## Which changes move the secondary extinction of a quartz sphere?

I want the sign and size of the change in the extinction factor $y$, the integrated intensity divided by its kinematic value, when one condition is altered. My premises are a convex mosaic crystal in a uniform X-ray beam, one excited reflection, blocks that each scatter kinematically, and intensities that add between blocks. The polarisation is perpendicular to the scattering plane.

### The leading term

At a rocking angle $\Delta$ from the Bragg angle $\theta$, the scattering probability per unit path is $\sigma=QW(\Delta)$, where $W$ has unit area and

$$Q=\left(\frac{r_e|F|}{V}\right)^2\frac{\lambda^3}{\sin2\theta}.$$

Here $r_e$ is the classical electron radius, $F$ the structure factor, $V$ the cell volume and $\lambda$ the wavelength. With absorption coefficient $\mu$, the incident and diffracted intensities obey Darwin's transfer equations along their paths:

$$\frac{\partial I_0}{\partial s_0}=-(\mu+\sigma)I_0+\sigma I_h,\qquad \frac{\partial I_h}{\partial s_h}=-(\mu+\sigma)I_h+\sigma I_0.$$

A ray scattered once, with total internal path $t$, is attenuated by $e^{-(\mu+\sigma)t}$. The next contribution needs three scatterings. For incident flux $J$ and crystal volume $v$, the diffracted power is therefore

$$P=Jv\sigma A(\mu+\sigma)+O(\sigma^3),\qquad A(\mu)=\frac1v\int e^{-\mu t}\,dv.$$

I expand in $\sigma$, integrate over $\Delta$ and divide by the kinematic value $JvQA(\mu)$:

$$y=1-Q\bar T\int W^2d\Delta+O(Q^2),\qquad \bar T=-\frac1A\frac{dA}{d\mu}.$$

In a sphere of radius $R$ with $\mu=0$, the inward and outward legs each average $3R/4$, so $\bar T=3R/2$.

### Two widths

The Gaussian $\sqrt2\,g\,e^{-2\pi g^2\Delta^2}$ and the Lorentzian $2g/(1+4\pi^2g^2\Delta^2)$ both have $\int W^2d\Delta=g$, giving $y=1-gQ\bar T$ to first order. I take the block tilts to be Gaussian with parameter $g$, so the mosaic spread is proportional to $1/g$.

With wave vectors of length $1/\lambda$, rocking displaces the reciprocal lattice point from the Ewald sphere by $\Delta\sin2\theta/\lambda$. I give each block a Gaussian profile in this displacement, whose parameter $r$ defines the block size. For lattice-plane spacing $d$, its angular parameter is

$$\alpha=\frac{r\sin2\theta}{\lambda}=\frac{r\cos\theta}{d}.$$

Convolution adds the variances $1/(4\pi g^2)$ and $1/(4\pi\alpha^2)$. Hence $y=1-x$ to first order, with

$$x=Q\bar TG,\qquad G=(g^{-2}+\alpha^{-2})^{-1/2}.$$

A **type I** crystal has $\alpha\gg g$ and $G\to g$. A **type II** crystal has $\alpha\ll g$ and $G\to\alpha$.

Beyond first order I adopt the closure $P=Jv\sigma A(\mu)/(1+\sigma\bar T)$, which reproduces the leading term. For a Lorentzian of parameter $G$ it gives Zachariasen's formula,

$$y=\int\frac{W\,d\Delta}{1+Q\bar TW}=(1+2x)^{-1/2}.$$

Its $x^2$ coefficient is $3/2$, whereas a Gaussian gives $2/\sqrt3$. Combining this formula with the Gaussian rule for $G$ is thus a further premise of my model.

### Predictions by reasoning

If a change multiplies $x$ by $k$, the new factor $y'$ satisfies

$$\frac{y'}{y}=\left[1+(k-1)(1-y^2)\right]^{-1/2},$$

so $y$ falls when $k>1$. I define $w=\alpha^2/(g^2+\alpha^2)$, which tends to 1 for type I and 0 for type II. At fixed $d$ and $\mu=0$, Bragg's law gives $Q\propto|F|^2\lambda^2/\cos\theta$, and

$$\delta\ln x=w\,\delta\ln g+(1-w)\,\delta\ln r+\delta\ln R+2\,\delta\ln|F|+(2+w\tan^2\theta)\,\delta\ln\lambda.$$

The two limits then predict the following.

- **Mosaic spread doubled.** In type I, $W$ broadens at unit area and $\int W^2d\Delta=g$ halves: $k=1/2$ and $y$ rises. In type II, $k=1$.
- **Block size doubled.** The block profile narrows. In type II this concentrates the scattering: $k=2$ and $y$ falls. In type I, $k=1$.
- **Sphere radius doubled.** Paths double: $k=2$ and $y$ falls in both types.
- **Structure factor halved.** Scattering weakens: $k=1/4$ and $y$ rises in both types.
- **Wavelength doubled at fixed $F$.** With new Bragg angle $\theta'$, $k=4\cos\theta/\cos\theta'$ in type I and $k=4$ in type II, so $y$ falls in both.

### Calculation

I take a sphere of diameter 0.2 mm, Mo Kα radiation of wavelength 0.7107 Å, and the 101 reflection of α-quartz. The compiled lattice constants at 298 K (Sutter 2016) are $a$ = 4.9137 Å and $c$ = 5.4047 Å. From $V=\sqrt3a^2c/2$ and $d^{-2}=4/(3a^2)+c^{-2}$ I get $V$ = 113 Å³, $d$ = 3.34 Å and $\theta$ = 6.10°.

I assume $\mu=0$ and a wavelength-independent $|F|$ = 40, giving $Q$ = 1.69 m⁻¹ and $\bar T$ = 0.150 mm. The extinction results belong to this model.

For crystal I, I assume $g$ = 500 rad⁻¹ and $r$ = 1500 nm, so that $\alpha$ = 4460 rad⁻¹ and $w$ = 0.988. Crystal II has $g$ and $\alpha$ exchanged, which means $r$ = 168 nm and $w$ = 0.0124. Both have $x$ = 0.126 and $y$ = 0.894.

The table lists $100(y'/y-1)$, predicted from the limiting $k$ and calculated with the full $G$.

| Change | I, predicted | I, calculated | II, predicted | II, calculated |
|---|---|---|---|---|
| Mosaic spread doubled | 5.44 | 5.42 | 0 | 0.18 |
| Block size doubled | 0 | -0.05 | -8.76 | -8.48 |
| Sphere radius doubled | -8.76 | -8.76 | -8.76 | -8.76 |
| Structure factor halved | 8.52 | 8.52 | 8.52 | 8.52 |
| Wavelength doubled | -21.38 | -21.37 | -21.03 | -21.04 |

The largest gap between prediction and calculation is 0.28 percentage points. The gaps in the first two rows follow from keeping $w$: doubling the mosaic spread gives $k=(1+3w)^{-1/2}$, and doubling the block size gives $k=2(1+3w)^{-1/2}$.

Radius and structure factor move both crystals equally. Wavelength separates them weakly at this Bragg angle, since their values of $\partial\ln x/\partial\ln\lambda$ differ by 0.011. Mosaic spread and block size separate them strongly: crystal I responds mainly to the first and crystal II mainly to the second, although both start from the same $y$.

Two of the four curves are nearly flat where they all meet, at $y$ = 0.894: that for block size in crystal I and that for mosaic spread in crystal II. Each curve gives $y$ with the full $G$ when I multiply either the mosaic spread or the block size by a factor, holding the other fixed along with $Q$ = 1.69 m⁻¹ and $\bar T$ = 0.150 mm. The flat curves bend upwards as the two widths become comparable, with $g=\alpha$ at a factor of 0.11 for crystal I and 8.9 for crystal II, beyond which each crystal passes over to the other type.

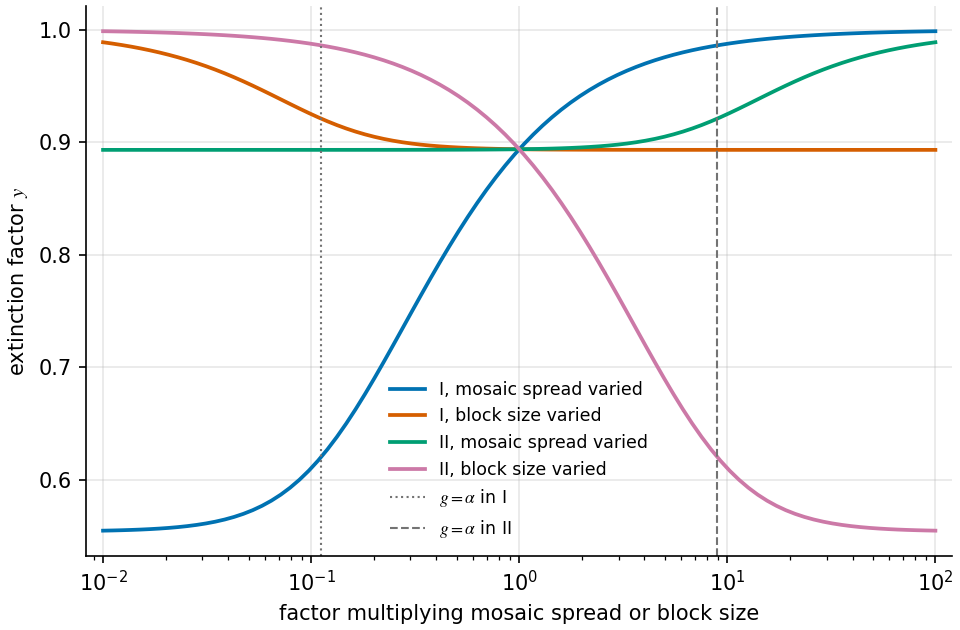

